## Cherenkov flash on a saturating silicon photomultiplier

### Problem

A model silicon photomultiplier is a square of side 6 mm, tiled without remainder by square microcells of pitch 50 µm. It views a block of lead glass in which a shower of electrons and positrons produces a Cherenkov flash. An ideal filter in front of the array passes vacuum wavelengths from 400 nm to 600 nm and blocks all others.

The light source is described by the following data.

- The total length of the charged tracks is $L=$ 20 m, the same in every flash.
- All particles have an assumed speed $\beta c$ with $\beta=$ 0.999.
- The glass has an assumed refractive index $n_r=$ 1.65, constant over the filter window.
- Each photon emitted within the window reaches the array with an assumed probability $f=$ 0.05, independently of the others.

The number of photons emitted in a flash is taken to be Poisson distributed. The array is described by these premises.

- Each arriving photon is equally likely to land on any of the $N$ pitch squares, independently of the others.
- A photon that lands on the pitch square of a ready cell fires that cell with an assumed probability $\eta=$ 0.4. This detection efficiency includes the insensitive border of the cell.
- All cells are ready when the flash begins. The flash is so short against the recovery time that a fired cell stays insensitive until the flash has ended.
- There are no dark counts, no cross-talk and no afterpulses. Every fired cell adds the same unit of charge to the output.

Find

1. the number of cells $N$ and the mean number $n$ of photons that reach the array per flash;
2. the mean number $\langle k\rangle$ of fired cells, and its shortfall against the linear response $\eta n$;
3. the mean photon number at which the shortfall is a fraction $\delta=$ 0.1 of the linear response;
4. the track length in a second series of flashes, again with a fixed length, for which the output averaged over the series is 5000 single-cell charges;
5. the standard deviation of $k$ in the flashes of part 2, and the relative uncertainty of $n$ when it is estimated from one such flash.

### Solution

**1. Cells and photons.** The side holds 6 mm / 50 µm = 120 cells, so

$N$ = (120)² = 14400.

For a particle of unit charge, the Frank–Tamm law gives the mean number of photons emitted per track length $s$ and per vacuum wavelength $\lambda$:

$$
\frac{d^2 N_\gamma}{ds\,d\lambda}=\frac{2\pi\alpha}{\lambda^2}\left(1-\frac{1}{\beta^2 n_r^2}\right),\qquad \beta n_r>1,
$$

where $\alpha$ is the fine-structure constant. Here $\beta n_r=$ 1.65, so the condition is met. With a constant index, integration over the window from $\lambda_1$ to $\lambda_2$ gives the yield per track length

$$
y=2\pi\alpha\left(\frac1{\lambda_1}-\frac1{\lambda_2}\right)\left(1-\frac{1}{\beta^2 n_r^2}\right).
$$

The bracket with the wavelengths is 8333 cm$^{-1}$ and the bracket with the index is 0.6320. Hence $y=$ 241.5 cm$^{-1}$.

Independent selection of the members of a Poisson population leaves a Poisson population, with its mean multiplied by the selection probability. The number of photons at the array is therefore Poisson distributed with mean

$$
n=f\,y\,L .
$$

In numbers, $n$ = 0.05 × 241.5 cm$^{-1}$ × 2000 cm = 2.415 × 10⁴ photons.

**2. Mean number of fired cells.** Call a photon a *trigger* of a given cell if it lands there and would fire the cell were it ready. A photon is a trigger of that cell with probability $\eta/N$. The first trigger fires the cell, and later ones find it insensitive. A cell thus stays unfired if, and only if, it receives no trigger during the flash.

Suppose first that exactly $m$ photons arrive. They act independently, so the cell stays unfired with probability $(1-\eta/N)^m$. Averaging over the Poisson distribution of $m$ gives

$$
P_0=\sum_{m=0}^{\infty}e^{-n}\frac{n^m}{m!}\left(1-\frac{\eta}{N}\right)^m
=e^{-n}\,e^{\,n(1-\eta/N)}=e^{-\eta n/N}.
$$

Let $k_i$ be 1 if cell $i$ fires and 0 if it does not. Its mean is $1-P_0$. The mean of a sum is the sum of the means, so $k=\sum_i k_i$ has the mean

$$
\boxed{\;\langle k\rangle=N\left(1-e^{-\eta n/N}\right)\;}
$$

Define $x=\eta n/N$, the mean number of triggers per cell. For small $x$ the expansion

$$
\langle k\rangle=\eta n\left(1-\frac{x}{2}+\frac{x^2}{6}-\dots\right)
$$

begins with the linear response $\eta n$. For $n\to\infty$ the mean tends to $N$.

For the given flash,

$x$ = 0.4 × 2.415 × 10⁴ / 14400 = 0.6707 triggers per cell,

$\langle k\rangle$ = 14400 × (1 − 0.5113) = 7037 fired cells.

The linear response would be $\eta n=$ 9659 cells. The shortfall is 2622 cells, or 27.1 percent of the linear response.

Compared with the linear response $\eta n$, the mean number of fired cells $\langle k\rangle$ falls further and further behind as $n$ grows, and it bends towards the limit $N$. Both are plotted against the mean photon number $n$ for $N=$ 14400 cells and $\eta=$ 0.4. At the vertical line, which marks the given flash, the gap between the two curves is the shortfall just found.

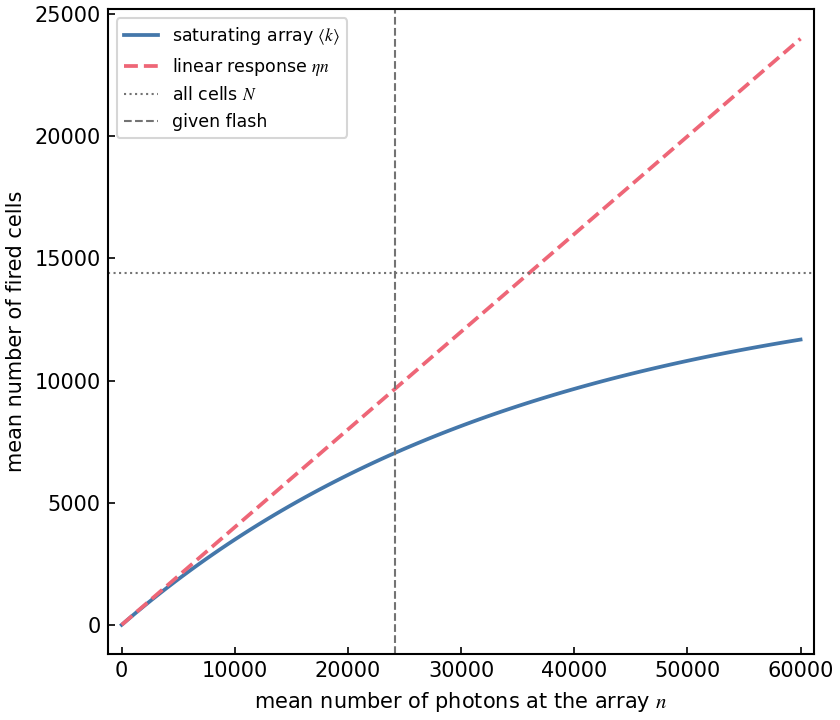

The shortfall can be counted independently. The number $j$ of triggers on one cell is Poisson distributed with mean $x$, and a cell with $j\ge 1$ triggers wastes $j-1$ of them. The mean number of wasted triggers in the array is

$$
N\sum_{j=2}^{\infty}(j-1)\,e^{-x}\frac{x^j}{j!}
=N\left(x-1+e^{-x}\right)=\eta n-\langle k\rangle ,
$$

in agreement with the boxed formula.

**3. Photon number for a stated shortfall.** The ratio of the mean response to the linear response is

$$
\frac{\langle k\rangle}{\eta n}=\frac{1-e^{-x}}{x}=\int_0^1 e^{-xt}\,dt .
$$

The integral falls steadily from 1 towards 0 as $x$ grows from 0, so the ratio takes the value $a=1-\delta$ at a single positive $x_\delta$. To find it, write $1-e^{-x}=ax$ and substitute $x=u+1/a$. This gives

$$
u\,e^{u}=-\frac1a\,e^{-1/a}.
$$

One solution is $u=-1/a$, which is the trivial root $x=0$. Because $1/a>1$, it lies on the lower branch of the Lambert function. The principal branch $W_0$ gives the positive root

$$
x_\delta=\frac1a+W_0\!\left(-\frac1a\,e^{-1/a}\right),\qquad n_\delta=\frac{N x_\delta}{\eta}.
$$

With $a=$ 0.900 one finds $x_\delta=$ 0.2146 and

$n_\delta$ = 14400 × 0.2146 / 0.4 = 7724 photons.

The flash of part 2 contains more photons than this, in accord with its larger relative shortfall.

**4. Track length from a measured mean.** Every fired cell contributes one unit of charge, so the series average gives $\langle k\rangle=$ 5000 cells, where the statistical error of the average is disregarded. Solving the boxed formula for $n$ yields

$$
n=-\frac{N}{\eta}\ln\!\left(1-\frac{\langle k\rangle}{N}\right),\qquad \langle k\rangle<N .
$$

The fired fraction is 5000 / 14400 = 0.3472. Therefore

$n$ = −(14400 / 0.4) ln(1 − 0.3472) = 1.535 × 10⁴ photons.

The relation $n=fyL$ then gives the track length:

$L$ = 1.535 × 10⁴ / (0.05 × 241.5 cm$^{-1}$) = 1272 cm = 12.7 m.

Had the response been treated as linear, the result would have been $\langle k\rangle/(\eta f y)=$ 10.4 m. This is too short, because $-\ln(1-q)>q$ for every fired fraction $0<q<1$.

**5. Spread in a single flash.** The variance requires the joint behaviour of the cells. A photon is a trigger of one or other of two chosen cells with probability $2\eta/N$. The Poisson average used in part 2 now gives

$$
P(\text{both unfired})=e^{-2\eta n/N}=P_0^2 .
$$

The same step for any set of $r$ cells gives $P_0^{\,r}$, so the cells fire independently. Hence $k$ is binomially distributed, with $N$ trials and success probability $1-e^{-x}$, and

$$
\sigma_k=\sqrt{N e^{-x}\left(1-e^{-x}\right)} .
$$

For the flash of part 2 this is $\sigma_k=$ 60.0 cells.

An estimate of $n$ from one flash inserts the observed $k$ in place of $\langle k\rangle$ in the inverse formula. To first order in $k-\langle k\rangle$, its standard deviation is $\sigma_k$ divided by the slope of the saturation curve,

$$
\frac{d\langle k\rangle}{dn}=\eta e^{-x}.
$$

The relative uncertainty is therefore

$$
\frac{\sigma_n}{n}=\frac{\sigma_k}{\eta n e^{-x}}=\frac{1}{x}\sqrt{\frac{e^{x}-1}{N}} .
$$

Its value is 1.21 percent. A counter with the same efficiency but without saturation would register a Poisson number with mean $\eta n=Nx$, and its relative uncertainty would be $1/\sqrt{Nx}$, here 1.02 percent. The saturating array has the larger uncertainty because $e^x-1>x$ for $x>0$.

### Results

| Quantity | Value |
|---|---|
| Cells in the array | 14400 |
| Mean photons at the array | 2.41 × 10⁴ |
| Mean fired cells | 7040 |
| Mean photons at the stated shortfall | 7720 |
| Track length in the second series | 12.7 m |
| Standard deviation of fired cells | 60.0 |
| Relative uncertainty of $n$ from one flash | 1.21 percent |